# Choosing the base thickness of a GaAs cell

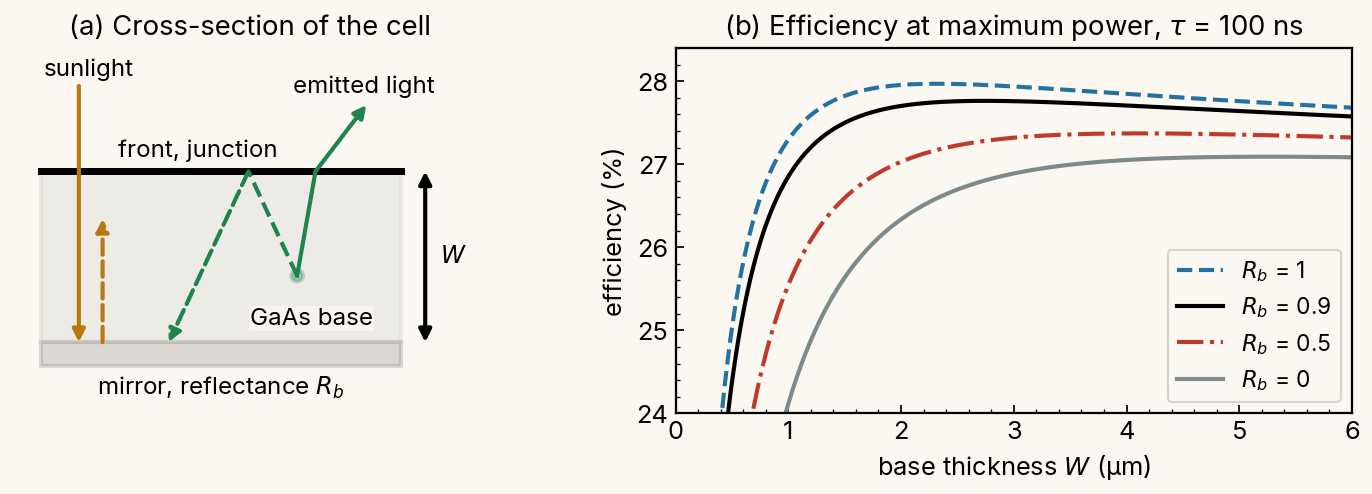

The curves are for a model cell at 300 K under a scaled Planck solar spectrum, with no front reflection loss and every photogenerated electron collected.

**1. The mirror has $R_b=0.9$ and the target is 27.5%. How thin can the base be?**

About 1.5 µm, where the black curve first reaches that height. Continuing to its maximum gains less than 0.3 percentage points, so if material or growth time is costly, stop early.

**2. The mirror is not yet qualified: $R_b$ may fall anywhere from 0.5 to 1. Which thickness should be fixed now?**

About 3 µm. It lies between the maxima of the red and blue curves, and both are so flat there that either cell stays within 0.1 points of its own best.

**3. For 27%, how much base does a 0.9 mirror save over $R_b=0$, and is the longer light path enough to explain it?**

Follow the 27% level from the black curve to the grey one: the thickness ratio exceeds three. A single reflection at most doubles the path, so the thinner cell absorbs less sunlight and must make up for it in voltage. Its nonradiative dark current is smaller, being proportional to $W+S\tau$, with $\tau$ the bulk lifetime and $S=500$ cm/s the rear recombination velocity ($S\tau=0.5$ µm). It also loses less luminescence at the rear. The efficiency curves alone don't separate these two gains.

**4. The available material has $\tau=10$ ns. With $R_b=0.9$ and $S$ unchanged, on which side of the black maximum should $W$ lie?**

On the thin side. The diffusion length is still about 10 µm (diffusivity 100 cm²/s), so collection hardly changes, and neither does the current gained per added micrometre. The voltage penalty does change. It follows the *relative* growth of the dark current, whose nonradiative part contributes $1/(W+S\tau)$. Now $S\tau$ is only 0.05 µm, and the radiative part, which grows less than proportionally with $W$, dilutes that growth less. Each added micrometre therefore costs more voltage, and the balance is reached earlier.